# Square-root law linking hydrogen permeation to recombination current

## The claim and its setting

I consider a palladium membrane in alkaline solution. Its entry face is cathodic and takes up hydrogen, and its exit face is anodic and removes it. The hydrogen content of the metal is low. I want the steady permeation current density $i_p$ as a function of the recombination current density $i_r$ at the entry face. The result to be derived is

$$i_p=\frac{F D k_e}{L}\left(\frac{i_r}{F k_r}\right)^{1/2}.$$

Here $L$ is the membrane thickness, $D$ the diffusion coefficient of hydrogen in the metal and $F$ the Faraday constant. The constant $k_r$ belongs to recombination and $k_e$ to entry; both are defined below.

## Conventions and premises

I count all current densities as positive magnitudes and refer them to equal areas of the two faces. The coordinate $x$ runs from the entry face, $x=0$, to the exit face, $x=L$. The coverage $\theta$ is the fraction of surface sites at the entry face that hold an adsorbed hydrogen atom. The concentration $c(x)$ is in moles of hydrogen atoms per volume of metal, and $c_0=c(0)$.

My premises are these.

1. Adsorbed hydrogen forms by discharge of water, $\mathrm{H_2O}+\mathrm{M}+e^-\to\mathrm{MH_{ads}}+\mathrm{OH^-}$. This reaction carries the whole cathodic current density $i_c$.
2. Adsorbed hydrogen leaves the surface in two ways: by Tafel recombination, $2\,\mathrm{MH_{ads}}\to 2\,\mathrm{M}+\mathrm{H_2}$, and by entry into the metal. Electrochemical desorption is excluded.
3. The adsorbed atoms are randomly distributed and do not interact, so the rate constants do not depend on $\theta$. The temperature is fixed.
4. The reverse of the Tafel step is left out at first. I restore it in a later section.
5. Transport in the metal is one-dimensional Fickian diffusion with constant $D$, without trapping and without drift in a stress field.
6. Each atom that reaches the exit face is oxidised at once, so $c(L)=0$ and each atom delivers one electron to $i_p$.
7. Coverage and hydrogen content are low, and the entry step is close to equilibrium. I turn these words into inequalities below.

## Step 1: from recombination current to coverage

A Tafel event needs two adsorbed atoms on neighbouring sites. For a random layer the probability of such a pair is proportional to $\theta^2$, so the number of events per area and time, in moles, is $k_T\theta^2$.

Each event consumes two hydrogen atoms, and each atom was made with one electron. The current density that ends up as molecular hydrogen is therefore

$$i_r=2F k_T\theta^2 .$$

I define $k_r=2k_T$, so that $k_r\theta^2$ counts hydrogen atoms rather than molecules. Then

$$i_r=F k_r\theta^2 .$$

Since $\theta$ cannot be negative, the positive root applies:

$$\theta=\left(\frac{i_r}{F k_r}\right)^{1/2}.$$

The square root in the final law comes from this step: recombination is of second order in the coverage.

## Step 2: from coverage to concentration under the surface

Entry moves an adsorbed atom into an empty interstitial site just below the surface. The reverse move needs an empty surface site. Let $N_s$ be the concentration of interstitial sites. The net inward flux is then

$$J=k_{abs}\,\theta\left(1-\frac{c_0}{N_s}\right)-k_{des}\,c_0(1-\theta).$$

The constant $k_{abs}$ is a molar flux and $k_{des}$ is a velocity. I define

$$k_e=\frac{k_{abs}}{k_{des}},$$

which is a concentration.

At low coverage, $\theta\ll1$, and low content, $c_0/N_s\ll1$, both blocking factors tend to one and $J=k_{abs}\theta-k_{des}c_0$. Entry equilibrium means that $J$ is small compared with each of the two opposing rates. Setting these rates equal gives

$$c_0=k_e\theta .$$

The net flux is not zero. It is small compared with the exchange across the interface, and diffusion in the metal fixes its value.

## Step 3: from concentration to permeation current

In the steady state no hydrogen accumulates at any depth, so the flux $J=-D\,dc/dx$ is the same at every $x$. I integrate $-dc/dx=J/D$ across the membrane:

$$c(0)-c(L)=\int_0^L\frac{J}{D}\,dx=\frac{JL}{D}.$$

With $c(L)=0$ this gives $J=Dc_0/L$, and the profile is the straight line $c=c_0(1-x/L)$. One electron per atom at the exit face gives

$$i_p=FJ=\frac{F D c_0}{L}.$$

## Step 4: combining the steps

I insert $c_0=k_e\theta$ into the permeation current and then replace $\theta$ by its value from Step 1:

$$i_p=\frac{F D k_e}{L}\,\theta=\frac{F D k_e}{L}\left(\frac{i_r}{F k_r}\right)^{1/2}.$$

This is the law. The rate equation for the discharge of water was not needed. The electrode potential changes $\theta$, and both $i_r$ and $i_p$ follow $\theta$, so the potential drops out of the relation between them.

The constants combine into one current density,

$$i_*=\frac{F D^2k_e^2}{L^2k_r},\qquad i_p=\sqrt{i_*\,i_r}.$$

At $i_r=i_*$ the two currents are equal. Above it recombination takes the larger share of the hydrogen, and below it permeation does.

## What a measured slope determines

A plot of $i_p$ against $\sqrt{i_r}$ is a straight line through the origin with slope $A=\sqrt{i_*}$. If $D$ and $L$ are known, the slope gives

$$\frac{k_e}{\sqrt{k_r}}=\frac{A L}{D\sqrt F}.$$

It does not give $k_e$ and $k_r$ separately. To see this, I multiply $k_e$ by a factor $\lambda$, multiply $k_r$ by $\lambda^2$ and divide $\theta$ by $\lambda$. Then $k_r\theta^2$ and $k_e\theta$ keep their values, and so do $i_r$, $c_0$ and $i_p$. Separating the constants requires information that fixes the scale of $\theta$.

## The total cathodic current follows a different slope

In the steady state the coverage is constant, so the supply of adsorbed atoms equals their loss:

$$i_c=i_r+i_p .$$

The recombination current is thus the difference $i_r=i_c-i_p$. Using $i_r=i_p^2/i_*$, I obtain

$$\frac{i_p^2}{i_*}+i_p-i_c=0,$$

whose positive root is

$$i_p=\frac{i_*}{2}\left(\sqrt{1+\frac{4i_c}{i_*}}-1\right).$$

For $i_c\gg i_*$ this tends to $\sqrt{i_*i_c}$. For $i_c\ll i_*$ it tends to $i_c$.

The logarithmic slope between these limits follows from differentiating $i_c=i_p^2/i_*+i_p$:

$$\frac{d\ln i_c}{d\ln i_p}=\frac{2i_p^2/i_*+i_p}{i_c}=\frac{2i_r+i_p}{i_c}=2-f,\qquad f=\frac{i_p}{i_c}.$$

Hence

$$\frac{d\ln i_p}{d\ln i_c}=\frac{1}{2-f}.$$

This exceeds one half whenever hydrogen permeates. To test the square-root law I therefore plot against $i_c-i_p$, not against $i_c$.

## Turning the entry premises into inequalities

I now keep the blocking factors and the finite entry rate. Equating the entry flux with the diffusion flux gives

$$k_{abs}\theta\left(1-\frac{c_0}{N_s}\right)-k_{des}c_0(1-\theta)=\frac{D c_0}{L}.$$

I divide by $k_{des}$ and collect the terms in $c_0$:

$$c_0=\frac{k_e\theta}{1+\varepsilon-(1-\kappa)\theta},\qquad
\varepsilon=\frac{D}{L k_{des}},\qquad \kappa=\frac{k_e}{N_s}.$$

The simple relation $c_0=k_e\theta$ is recovered when $\varepsilon\ll1$, $\theta\ll1$ and $\kappa\theta\ll1$. The first condition is entry equilibrium, the second is low coverage and the third is low hydrogen content.

The terms act in different ways. If $\theta$ and $\kappa\theta$ are small but $\varepsilon$ is not, then

$$i_p=\frac{F D k_e}{L+D/k_{des}}\left(\frac{i_r}{F k_r}\right)^{1/2}.$$

The square root survives, and the interface acts like an added thickness $\ell=D/k_{des}$. A straight line in $\sqrt{i_r}$ therefore does not prove entry equilibrium. Thickness can reveal the difference: at fixed $i_r$, $1/i_p$ is proportional to $L+\ell$, so a plot of $1/i_p$ against $L$ meets the $L$ axis at $-\ell$.

The coverage term, in contrast, changes the shape of the curve, because its size varies with $i_r$.

## Restoring the reverse Tafel step

Let dissolved or gaseous hydrogen dissociate on the entry face and supply $b$ moles of adsorbed atoms per area and time. I hold the hydrogen concentration or pressure next to the entry face fixed. At low coverage almost all sites are free, so $b$ then does not depend on $\theta$. The net recombination current is now

$$i_r=F(k_r\theta^2-b),$$

and the same steps as before lead to

$$i_p^2=i_*\,(i_r+F b).$$

A plot of $i_p^2$ against $i_r$ keeps the slope $i_*$ and gains the intercept $i_*Fb$. The square-root law through the origin thus requires $Fb\ll i_r$.

At $i_r=0$ the surface is in balance with the hydrogen next to it, and $c_0=k_e\sqrt{b/k_r}$. For an ideal gas whose dissociation rate is proportional to its pressure $p$, this gives $c_0\propto\sqrt p$, which is Sieverts' law. The square roots in the two laws have the same origin: one molecule corresponds to two atoms.

## Numerical illustration

I take a model palladium membrane of thickness 0.1 mm in alkaline solution, with a recombination current density of 1 mA/cm² at the entry face. The reverse Tafel step is absent, $b=0$. The transport and surface parameters are assumed, so the results are those of the model and not measured properties of palladium.

| Assumed parameter | Value |
|---|---|
| $D$ | 4 × 10⁻¹¹ m²/s |
| $k_e$ | 5000 mol/m³ |
| $k_r$ | 0.25 mol/(m² s) |
| $k_{des}$ | 10⁻⁴ m/s |
| $N_s$ | 10⁵ mol/m³ |

**Coverage.** Step 1 gives $\theta=$ 0.0204.

**Concentration.** Entry equilibrium gives $c_0=$ 102 mol/m³. The fraction of occupied interstitial sites is $c_0/N_s=$ 0.00102.

**Permeation current.** The law gives

$i_p=$ 0.393 mA/cm².

**Division of the current.** The total cathodic current density is $i_c=$ 1.39 mA/cm², of which the fraction $f=$ 0.282 permeates. The crossover current density is $i_*=$ 0.154 mA/cm². It lies below $i_r$, so recombination takes the larger share. The local logarithmic slope of $i_p$ against $i_c$ is 0.582, while against $i_r$ it is one half.

The permeation current density $i_p$ is plotted against the total cathodic current density $i_c$ on logarithmic axes, with $L=$ 0.1 mm and the tabulated $D$, $k_e$ and $k_r$ held fixed. The full relation follows $i_p=i_c$ at low current and bends over towards $\sqrt{i_*i_c}$ at high current. It stays below both limits, which cross at $i_c=i_*=$ 0.154 mA/cm².

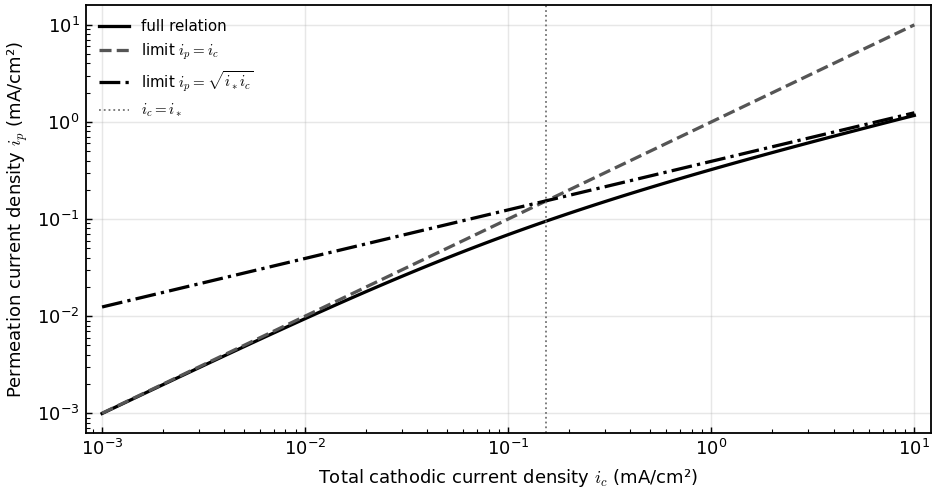

**Check of the premises.** The entry parameter is $\varepsilon=$ 0.00400, which corresponds to an added thickness $\ell=$ 400 nm. With the full denominator for $c_0$ and the same $i_r$, the permeation current density becomes 0.399 mA/cm². This is 1.6 percent above the value from the square-root law, so for this model membrane the simplified entry relation changes the result by less than 2 percent.